# Optimum barrier height of a Schottky rectifier

A low barrier conducts at a small forward drop but leaks in reverse; a high barrier does the opposite. For a given duty cycle, one barrier height minimises the mean loss.

## Premises and conventions

- The rectifier is a metal contact on an n-type semiconductor. The barrier for electrons going from metal to semiconductor is $q\phi$, with $q>0$ and $\phi$ in volts.
- $V>0$ is forward bias across the junction. Current densities are per contact area, and losses are powers per contact area.
- Transport is ideal thermionic emission: Boltzmann statistics at the barrier top ($\phi\gg V_t$), ideality factor one, no tunnelling and no generation current. Here $V_t=k_BT/q$.
- Field lowering of the barrier is neglected, so $\phi$ does not depend on $V$.
- $T$ is fixed.
- During a fraction $d$ of each period, $0<d<1$, the forward current density is $J_F$. During the remaining fraction $1-d$ the junction holds the reverse voltage $V_R\gg V_t$.
- $J_F$, $V_R$, $d$ and $T$ stay fixed while $\phi$ is varied. Losses in series layers and in switching are taken as independent of $\phi$. They add a constant to the total loss and do not move its minimum.

## Current over the barrier

Electrons from the metal meet the barrier $q\phi$. By Richardson's law they carry a current density of magnitude

$$J_s=A^*T^2e^{-\phi/V_t},\tag{1}$$

where $A^*$ is the effective Richardson constant. This flux does not depend on $V$, because $\phi$ does not.

At $V=0$ the opposite flux, from semiconductor to metal, has the same magnitude, since the net current vanishes in equilibrium. A bias $V$ lowers the barrier on the semiconductor side by $qV$ and multiplies that flux by $e^{V/V_t}$. The net current density is

$$J=J_s\left(e^{V/V_t}-1\right).\tag{2}$$

**On-state.** Setting $J=J_F$ and solving for $V$ gives the forward junction drop

$$V_F=V_t\ln\left(1+\frac{J_F}{J_s}\right).\tag{3}$$

**Off-state.** Setting $V=-V_R$ gives a leakage of magnitude $J_s(1-e^{-V_R/V_t})$. With $V_R\gg V_t$ the bracket is replaced by one, and the leakage is $J_s$.

## Mean loss

Weight each power by its share of the period:

$$P(J_s)=d\,J_FV_t\ln\left(1+\frac{J_F}{J_s}\right)+(1-d)V_RJ_s.\tag{4}$$

By (1), $J_s$ falls strictly as $\phi$ rises. Each $\phi$ therefore corresponds to one $J_s$, and $P$ may be minimised over $J_s$.

## Stationary point

The logarithm has the derivative

$$\frac{d}{dJ_s}\ln\left(1+\frac{J_F}{J_s}\right)=\frac{-J_F/J_s^2}{1+J_F/J_s}=-\frac{J_F}{J_s(J_s+J_F)}.$$

Hence

$$\frac{dP}{dJ_s}=(1-d)V_R-\frac{d\,V_tJ_F^2}{J_s(J_s+J_F)}.\tag{5}$$

Define the dimensionless quantities

$$s=\frac{J_s}{J_F},\qquad \varepsilon=\frac{d\,V_t}{(1-d)V_R}.$$

Setting (5) to zero gives

$$s(1+s)=\varepsilon.\tag{6}$$

This quadratic has one positive root:

$$s=\frac{\sqrt{1+4\varepsilon}-1}{2}=\frac{2\varepsilon}{1+\sqrt{1+4\varepsilon}}.\tag{7}$$

**It is a minimum.** Differentiating (5) once more,

$$\frac{d^2P}{dJ_s^2}=d\,V_tJ_F^2\,\frac{2J_s+J_F}{J_s^2(J_s+J_F)^2}>0.\tag{8}$$

$P$ is strictly convex for $J_s>0$, so the root (7) is its single minimum.

## Barrier and forward drop at the optimum

Inverting (1) with $J_s=sJ_F$ gives

$$\phi_{\rm opt}=V_t\ln\frac{A^*T^2}{sJ_F}.\tag{9}$$

For the drop, (6) gives $1/s=(1+s)/\varepsilon$, so

$$1+\frac1s=\frac{1+s}{s}=\frac{(1+s)^2}{\varepsilon}.$$

Equation (3) becomes

$$V_F=V_t\left[\ln\frac1\varepsilon+2\ln(1+s)\right].\tag{10}$$

**Limit of large on-state current.** Let $J_F\gg J_s$ at the optimum, that is $s\ll1$. By (6) this is the same condition as $\varepsilon\ll1$, or $(1-d)V_R\gg d\,V_t$. Then $s=\varepsilon/(1+s)\simeq\varepsilon$, and $\ln(1+s)$ tends to zero. The results are

$$\boxed{J_s\simeq\frac{d\,J_FV_t}{(1-d)V_R}}\tag{11}$$

$$\boxed{\phi_{\rm opt}\simeq V_t\ln\frac{A^*T^2(1-d)V_R}{d\,J_FV_t}}\tag{12}$$

$$\boxed{V_F\simeq V_t\ln\frac{(1-d)V_R}{d\,V_t}}\tag{13}$$

Two consequences follow.

- In (13) neither $A^*$ nor $J_F$ appears. At fixed $T$, a larger $J_F$ calls for a proportionally larger $J_s$, which leaves the drop unchanged.
- Subtracting (13) from (12) gives $\phi_{\rm opt}-V_F\simeq V_t\ln(A^*T^2/J_F)$. This difference contains neither $V_R$ nor $d$, so a change in either shifts the optimum barrier and the drop by the same voltage.

## How the loss divides

At the optimum the leakage loss is

$$(1-d)V_R\,sJ_F=d\,J_FV_t\,\frac{s}{\varepsilon}=\frac{d\,J_FV_t}{1+s}.\tag{14}$$

For $s\ll1$ it equals the loss that $J_F$ would produce across one thermal voltage during the on-time. The minimum loss is then

$$P_{\min}\simeq d\,J_FV_t\left[\ln\frac{(1-d)V_R}{d\,V_t}+1\right].\tag{15}$$

The two losses are therefore unequal in general: their derivatives balance, not their values.

## Cost of a wrong barrier

Let the barrier be $\phi_{\rm opt}+V_t\delta$. By (1), the saturation current density becomes $sJ_Fe^{-\delta}$. Inserting this in (4) and using (14),

$$P=d\,J_FV_t\left[\ln\left(1+\frac{e^{\delta}}{s}\right)+\frac{e^{-\delta}}{1+s}\right].\tag{16}$$

Subtract the value at $\delta=0$ and let $s\to0$ at fixed $\delta$:

$$P-P_{\min}\simeq d\,J_FV_t\left(\delta+e^{-\delta}-1\right).\tag{17}$$

For $\delta>0$, the excess at $-\delta$ minus the excess at $+\delta$ is $2d\,J_FV_t(\sinh\delta-\delta)>0$. A barrier that is too low costs more than one that is too high by the same amount.

## Numerical illustration: 4H-SiC rectifier

**Conditions.** $T=$ 450 K, $V_R=$ 600 V, $d=$ 0.4 and $J_F=$ 200 A/cm². The Richardson constant is an assumed model parameter, $A^*=$ 100 A/(cm² K²). The barrier heights below therefore belong to this model.

**Scales.** The thermal voltage is $V_t=$ 38.8 mV, and $V_R/V_t=$ 1.55 × 10⁴. The loss parameter is $\varepsilon=$ 4.31 × 10⁻⁵, and (7) gives $s=$ 4.31 × 10⁻⁵. The conditions $V_R\gg V_t$ and $J_F\gg J_s$ are met.

**Optimum.** From $J_s=sJ_F$, (9) and (3):

- $J_s=$ 8.62 mA/cm²
- $\phi_{\rm opt}=$ 0.837 V
- $V_F=$ 0.390 V

The ratio $\phi_{\rm opt}/V_t=$ 21.6 meets the condition for Boltzmann statistics at the barrier top.

The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016, temperature not stated). With this value used as the gap of the model, $q\phi_{\rm opt}$ is smaller than the gap, so the optimum places the interface Fermi level inside it.

**Losses.** The table compares the optimum with barriers shifted by 0.1 V either way, using (3) and (4).

| Barrier (V) | Forward drop (V) | On-state loss (W/cm²) | Leakage loss (W/cm²) | Total (W/cm²) |
|---|---|---|---|---|
| 0.737 | 0.290 | 23.2 | 40.9 | 64.1 |
| 0.837 | 0.390 | 31.2 | 3.10 | 34.3 |
| 0.937 | 0.490 | 39.2 | 0.235 | 39.4 |

The lower barrier adds 29.8 W/cm² to the minimum loss, and the higher barrier adds 5.13 W/cm². For this model rectifier the optimum barrier is 0.837 V, with a junction drop of 0.390 V and a mean junction loss of 34.3 W/cm².

The total loss climbs steeply when the barrier is lowered from the optimum and only gently when it is raised, and the on-state and leakage losses cross below the optimum, not at it. The curves show the two terms of (4) and their sum against $\phi$, with $T=$ 450 K, $V_R=$ 600 V, $d=$ 0.4, $J_F=$ 200 A/cm² and $A^*=$ 100 A/(cm² K²) held fixed.

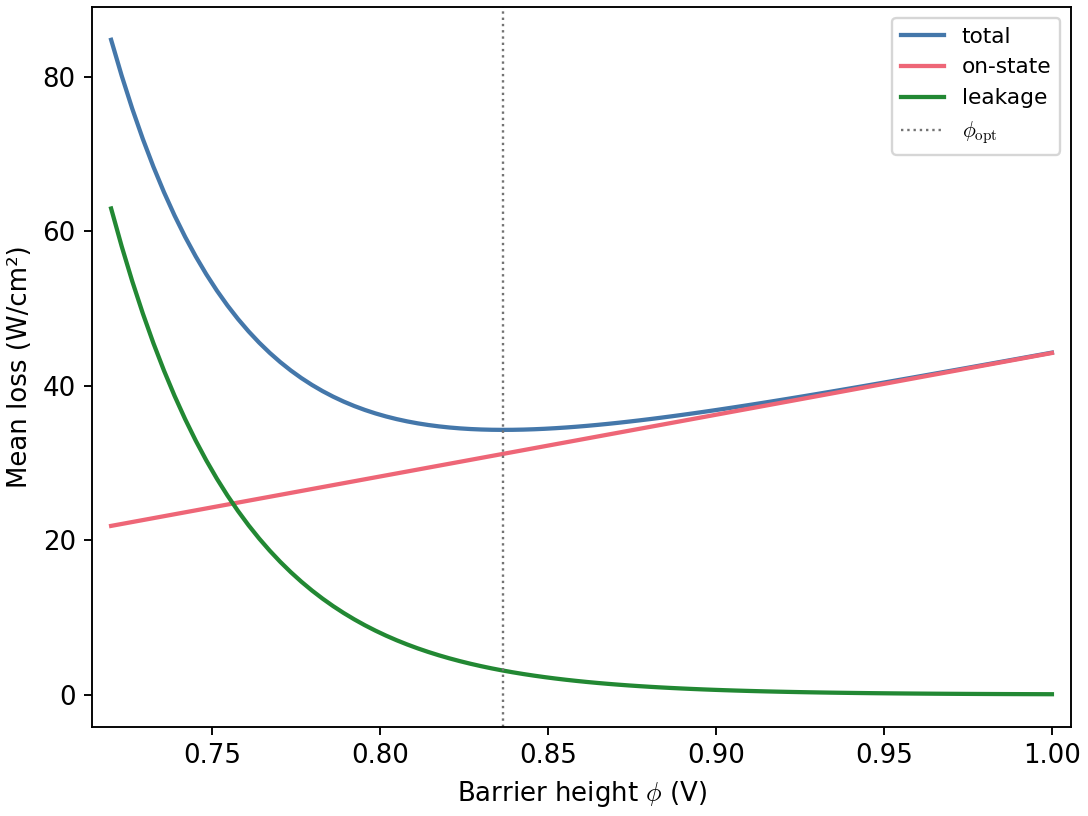

